# Bernal graphene multilayers as a set of bilayers

A stack of $N$ graphene layers in Bernal order has a $2N\times2N$ Hamiltonian near each corner of the Brillouin zone. With one hopping in the plane and one between adjacent layers, this matrix splits into $4\times4$ bilayer blocks, plus one $2\times2$ monolayer block when $N$ is odd. Two derivations follow, then their premises, then a tetralayer channel worked out in numbers.

## Model and statement

Number the layers $l=1,\dots,N$. Each layer has sublattices $A$ and $B$, listed in that order. The in-plane momentum $\mathbf p$ is measured from the corner $K$, with $p=|\mathbf p|$ and $\pi=p_x+ip_y$. To linear order in $\mathbf p$, every layer has the Hamiltonian

$$h=\begin{pmatrix}0&v\pi^\dagger\\ v\pi&0\end{pmatrix},\qquad v=\frac{\sqrt3\,a\gamma_0}{2\hbar},$$

where $\gamma_0$ is the magnitude of the nearest-neighbour hopping and $a$ is the lattice constant.

In the sequence ABAB…, each $B$ atom of an odd layer faces an $A$ atom of every adjacent even layer. The hopping $\gamma_1>0$ joins these facing atoms. All other interlayer hoppings and all site energies are set to zero.

For two layers with interlayer hopping $g$, in the order $(A_1,B_1,A_2,B_2)$, the Hamiltonian is

$$H_{\rm bi}(g)=\begin{pmatrix}0&v\pi^\dagger&0&0\\ v\pi&0&g&0\\ 0&g&0&v\pi^\dagger\\ 0&0&v\pi&0\end{pmatrix}.$$

**Result.** At every $\mathbf p$, the $N$-layer Hamiltonian $H_N$ is unitarily equivalent to the direct sum of the blocks

$$H_{\rm bi}(\lambda_j\gamma_1),\qquad \lambda_j=2\cos\frac{j\pi}{N+1},\qquad j=1,\dots,\lfloor N/2\rfloor,$$

together with one block $h$ if $N$ is odd. Each bilayer block has two bands that touch at zero energy. Near $p=0$ they follow $E=\pm p^2/(2m_j)+O(p^4)$, with

$$m_j=\frac{\lambda_j\gamma_1}{2v^2}.$$

## First derivation: standing waves across the stack

**Step 1: separate layer and sublattice.** Let $C$ be the $N\times N$ matrix with 1 between adjacent layers and 0 elsewhere. Let $P_o$ and $P_e$ project onto odd and even layers. Then

$$H_N=\mathbb 1\otimes h+\gamma_1\left(P_oCP_e\otimes|B\rangle\langle A|+P_eCP_o\otimes|A\rangle\langle B|\right).$$

The first factor of each product acts on the layer index, the second on the sublattice.

**Step 2: diagonalise $C$.** Take $\theta_j=j\pi/(N+1)$ and

$$\psi_j(l)=\sqrt{\frac{2}{N+1}}\,\sin(\theta_jl),\qquad j=1,\dots,N.$$

The identity $\sin\theta(l-1)+\sin\theta(l+1)=2\cos\theta\,\sin\theta l$ and the zeros of $\psi_j$ at $l=0$ and $l=N+1$ give $C\psi_j=\lambda_j\psi_j$, with $\lambda_j=2\cos\theta_j$. The $\lambda_j$ are all different and $C$ is real symmetric, so the $\psi_j$ are orthogonal. Their norm is 1, because $\sin^2x=(1-\cos2x)/2$ and the sum of $\cos(2\theta_jl)$ over $l=0,\dots,N$ vanishes.

**Step 3: split each wave into odd and even layers.** Since $\sin(\pi l-x)=(-1)^{l+1}\sin x$ for integer $l$,

$$\psi_{N+1-j}(l)=(-1)^{l+1}\psi_j(l),\qquad \lambda_{N+1-j}=-\lambda_j.$$

For $j\le\lfloor N/2\rfloor$ define

$$u_j=\frac{\psi_j+\psi_{N+1-j}}{\sqrt2},\qquad w_j=\frac{\psi_j-\psi_{N+1-j}}{\sqrt2}.$$

The vector $u_j$ is nonzero on odd layers alone, and $w_j$ on even layers alone. All these vectors are orthonormal, and

$$Cu_j=\lambda_jw_j,\qquad Cw_j=\lambda_ju_j.$$

**Step 4: read off the blocks.** The interlayer term turns $u_j\otimes|B\rangle$ into $\lambda_j\gamma_1\,w_j\otimes|A\rangle$, and $w_j\otimes|A\rangle$ into $\lambda_j\gamma_1\,u_j\otimes|B\rangle$. It gives zero on $u_j\otimes|A\rangle$ and $w_j\otimes|B\rangle$. The term $\mathbb 1\otimes h$ leaves the layer vector unchanged. The four states

$$u_j\otimes|A\rangle,\quad u_j\otimes|B\rangle,\quad w_j\otimes|A\rangle,\quad w_j\otimes|B\rangle$$

therefore transform among themselves, and their matrix is $H_{\rm bi}(\lambda_j\gamma_1)$.

If $N$ is odd, the index $j=(N+1)/2$ remains. Its vector is proportional to $\sin(\pi l/2)$, which vanishes on even layers, and $\lambda_j=0$. The interlayer term gives zero on both of its sublattice states, so they carry the block $h$, whose bands are $E=\pm vp$. The block sizes add up to $2N$, so the basis is complete.

**Step 5: find the mass.** Put $g=\lambda_j\gamma_1$ and $\pi=pe^{i\varphi}$. Multiply the first basis state of the block by $e^{-i\varphi}$ and the last by $e^{i\varphi}$. The matrix becomes that of a four-site chain with real hoppings $vp,\,g,\,vp$. It is symmetric under reversal of the chain, so its eigenvectors can be taken as $(\alpha,\beta,s\beta,s\alpha)$ with $s=\pm1$. The amplitudes obey

$$E\alpha=vp\,\beta,\qquad E\beta=vp\,\alpha+sg\,\beta,$$

and hence $E^2-sgE-v^2p^2=0$. The solutions are

$$E=\frac{sg}{2}\pm\sqrt{\frac{g^2}{4}+v^2p^2}.$$

The upper band that starts at zero energy has $s=-1$ and the plus sign. Its expansion is

$$E=\sqrt{\frac{g^2}{4}+v^2p^2}-\frac g2=\frac{v^2p^2}{g}+O(p^4).$$

Comparison with $p^2/(2m_j)$ gives $m_j=\lambda_j\gamma_1/(2v^2)$. The choice $s=+1$ with the minus sign gives the mirror band at negative energy.

## Second derivation: factorising the characteristic polynomial

This route computes $\det(E-H_N)$ and never constructs a wavefunction.

**Step 1: remove the sites without a vertical neighbour.** Call $d_l$ the site of layer $l$ that takes part in the vertical hopping: $B$ for odd $l$, $A$ for even $l$. Call the other site $n_l$. For $N=1$ the names are kept, although there is no hopping. List all $n_l$ first, then all $d_l$:

$$E-H_N=\begin{pmatrix}E\,\mathbb 1&-Q^\dagger\\-Q&E\,\mathbb 1-\gamma_1C\end{pmatrix}.$$

Here $C$ is the matrix with 1 between adjacent layers, and $Q$ is diagonal with entries $v\pi$ on odd and $v\pi^\dagger$ on even layers. At fixed momentum these are complex numbers of modulus $vp$, so $QQ^\dagger=v^2p^2\,\mathbb 1$. The Schur formula for a block determinant gives, for $E\ne0$,

$$\det(E-H_N)=E^N\det\left(E\,\mathbb 1-\gamma_1C-\frac{v^2p^2}{E}\mathbb 1\right)=(E\gamma_1)^ND_N(x),$$

$$D_N(x)=\det(x\,\mathbb 1-C),\qquad x=\frac{E^2-v^2p^2}{E\gamma_1}.$$

**Step 2: evaluate $D_N$ by recursion.** Expansion along the last row gives

$$D_N=xD_{N-1}-D_{N-2},\qquad D_0=1,\quad D_1=x.$$

With $x=2\cos\theta$, the solution is

$$D_N=\frac{\sin(N+1)\theta}{\sin\theta}.$$

It has the right values at $N=0$ and $N=1$, and the addition theorem for sines confirms the recursion. For $0<\theta<\pi$ it vanishes at $\theta=j\pi/(N+1)$, $j=1,\dots,N$. These angles give $N$ different roots $\lambda_j=2\cos[j\pi/(N+1)]$. Since $D_N$ has degree $N$ and leading coefficient 1, these are all its roots.

**Step 3: pair the roots.** The roots with indices $j$ and $N+1-j$ have opposite signs. For odd $N$, the middle root is zero. Let $\sigma=0$ for even $N$ and $\sigma=1$ for odd $N$. Then

$$D_N(x)=x^\sigma\prod_{j=1}^{\lfloor N/2\rfloor}(x^2-\lambda_j^2).$$

Distribute the $N$ factors $E\gamma_1$: two to each pair and one to the unpaired root. The result is

$$\det(E-H_N)=(E^2-v^2p^2)^\sigma\prod_{j=1}^{\lfloor N/2\rfloor}\left[(E^2-v^2p^2)^2-\lambda_j^2\gamma_1^2E^2\right].$$

Both sides are polynomials in $E$, so the equality also holds at $E=0$.

**Step 4: identify the factors.** For $N=2$ the formula has one root, $\lambda_1=2\cos(\pi/3)=1$, and gives

$$\det[E-H_{\rm bi}(\gamma_1)]=(E^2-v^2p^2)^2-\gamma_1^2E^2.$$

Each bracket in the product is therefore the characteristic polynomial of a bilayer with $\gamma_1$ replaced by $\lambda_j\gamma_1$. The unpaired factor is $\det(E-h)$. Thus $H_N$ and the direct sum in the result have the same eigenvalues with the same multiplicities. Both are Hermitian, so the spectral theorem makes them unitarily equivalent at each $\mathbf p$.

**Step 5: find the mass from the polynomial.** With $g=\lambda_j\gamma_1$, a bilayer bracket factorises as

$$(E^2+gE-v^2p^2)(E^2-gE-v^2p^2).$$

Follow the root of the first factor that vanishes at $p=0$. Differentiation with respect to $p^2$ gives

$$(2E+g)\frac{dE}{d(p^2)}=v^2,\qquad\text{so}\qquad \left.\frac{dE}{d(p^2)}\right|_{p=0}=\frac{v^2}{g}.$$

This slope equals $1/(2m_j)$, which gives $m_j=\lambda_j\gamma_1/(2v^2)$. The second factor gives the opposite slope.

## What each route assumes

Both routes assume the stated alternating order, one value of $\gamma_1$ for all adjacent pairs, and zero for the other interlayer hoppings and the site energies. They differ in how they use the in-plane term.

| Question | Standing waves | Characteristic polynomial |
|---|---|---|
| What must the layers share? | The same operator $h$ | The same modulus $vp$ of the in-plane element |
| Must $\pi$ be a number? | Not for the blocks; yes for the bands in step 5 | Yes, from step 1 |
| What is obtained? | Blocks and their layer vectors | Eigenvalues with multiplicities |
| How does the unitary depend on $\mathbf p$? | It is independent of $\mathbf p$ | Its dependence is left open |
| Which theorem closes the proof? | Orthogonality for a real symmetric matrix | Spectral theorem for Hermitian matrices |

The second row has a practical consequence. Suppose $\pi$ and $\pi^\dagger$ become operators that do not commute, but remain the same in every layer. Steps 1 to 4 of the first derivation still hold, because the change of basis acts on the layer index alone. The stack then still separates into the same blocks.

## Worked example: a tetralayer channel

For $N=4$ there are two bilayer blocks and no monolayer block. The recursion gives $D_4=x^4-3x^2+1$, so $\lambda^2=(3\pm\sqrt5)/2$. The positive roots are

$$\lambda_1=\frac{\sqrt5+1}{2},\qquad \lambda_2=\frac{\sqrt5-1}{2},$$

or 1.618 and 0.6180. Their product is 1 and their sum is $\sqrt5$.

The layer vectors from the first derivation are:

| Vector | Layer 1 | Layer 2 | Layer 3 | Layer 4 |
|---|---|---|---|---|
| $u_1$ | 0.526 | 0 | 0.851 | 0 |
| $w_1$ | 0 | 0.851 | 0 | 0.526 |
| $u_2$ | 0.851 | 0 | −0.526 | 0 |
| $w_2$ | 0 | 0.526 | 0 | −0.851 |

Squaring the entries shows where each block resides. Every state built from $u_1$ or $w_1$ has a fraction 0.724 of its weight on one of the two inner layers. For $u_2$ and $w_2$, the same fraction lies on one of the two outer layers.

**Masses and band edges.** Take a model channel with assumed parameters $\gamma_1=$ 0.4 eV and $v=$ 10⁶ m/s. In units of the free-electron mass $m_e$, the formulas give:

| Block | $\lambda_j\gamma_1$ (eV) | $m_j/m_e$ |
|---|---|---|
| $j=1$ | 0.647 | 0.0569 |
| $j=2$ | 0.247 | 0.0217 |

The mass ratio is $m_1/m_2=\lambda_1/\lambda_2=\lambda_1^2$, or 2.62. The second column is also the energy at which the outer conduction band of each block starts, as the band formula shows at $p=0$.

**Filling the channel.** Let the sheet electron density be 5 × 10¹² cm$^{-2}$ at zero temperature, with all layers at the same potential. Spin and the two valleys give a degeneracy of 4. A circular Fermi surface of radius $p_F$ then holds the density $4\pi p_F^2/(2\pi\hbar)^2=p_F^2/(\pi\hbar^2)$. For the inner band of block $j$, $v^2p_F^2=E_F^2+\lambda_j\gamma_1E_F$, so

$$n_j=\frac{E_F^2+\lambda_j\gamma_1E_F}{\pi\hbar^2v^2},\qquad n=n_1+n_2=\frac{2E_F^2+\sqrt5\,\gamma_1E_F}{\pi\hbar^2v^2}.$$

The positive solution is

$$E_F=\frac{-\sqrt5\,\gamma_1+\sqrt{5\gamma_1^2+8\pi\hbar^2v^2n}}{4}.$$

It equals 66.3 meV. This lies below $\lambda_2\gamma_1$, so both outer conduction bands are empty, as the calculation assumed. Block 1 holds 69.5 % of the electrons and block 2 holds 30.5 %.

The inner band of block 1 rises more slowly than that of block 2 and so reaches the Fermi level at a larger momentum, $vp_F=$ 0.217 eV against 0.144 eV. The plot shows all four conduction bands of the tetralayer for $\gamma_1=$ 0.4 eV, with the Fermi level for $v=$ 10⁶ m/s and $n=$ 5 × 10¹² cm$^{-2}$. Both outer bands lie entirely above that level.

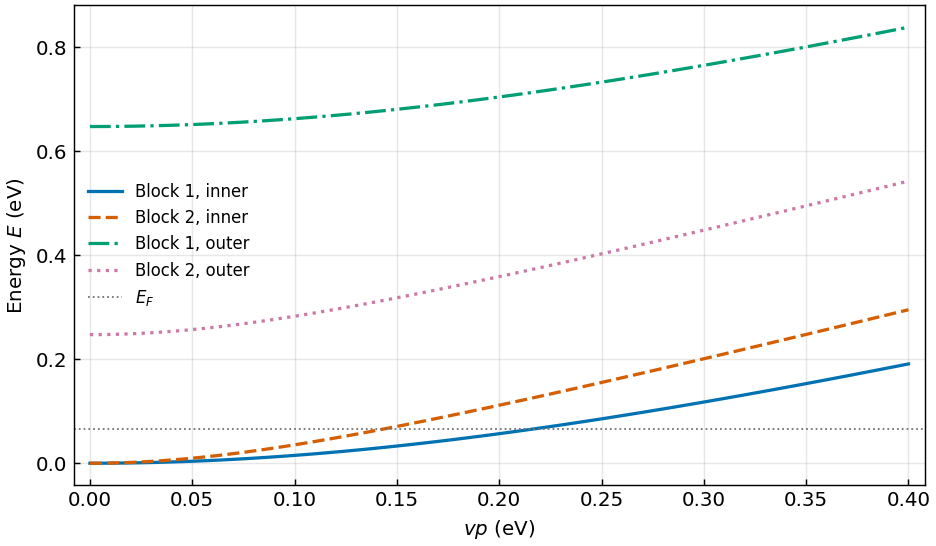

The density of states at the Fermi level follows by differentiation:

$$\frac{dn}{dE_F}=\frac{4E_F+\sqrt5\,\gamma_1}{\pi\hbar^2v^2}.$$

Its value in this model is 8.52 × 10¹³ eV$^{-1}$ cm$^{-2}$.

## What a potential drop across the layers does

Now add a potential energy $U_l$ that is the same on both sublattices of layer $l$. It cannot mix a $u$ vector with a $w$ vector, because they occupy different layers. Between the two blocks, the table of layer vectors gives the elements

$$u_1^{T}Uu_2=\frac{U_1-U_3}{\sqrt5},\qquad w_1^{T}Uw_2=\frac{U_2-U_4}{\sqrt5}.$$

The two blocks stay separate in this basis if and only if $U_1=U_3$ and $U_2=U_4$. A uniform step of 10 meV from each layer to the next violates both conditions. It couples the blocks with elements of magnitude 8.94 meV.

## Exercise

Find the blocks of a five-layer Bernal stack and the ratio of its two bilayer masses.

**Solution.** For $N=5$, $\lambda_1=2\cos(\pi/6)=\sqrt3$ and $\lambda_2=2\cos(\pi/3)=1$. The index $j=3$ has $\lambda_3=0$ and supplies a monolayer cone. The stack consists of two bilayer blocks with interlayer hoppings $\sqrt3\,\gamma_1$ and $\gamma_1$, plus one block $h$. Since the mass is proportional to $\lambda_j$, the ratio $m_1/m_2$ is $\sqrt3$.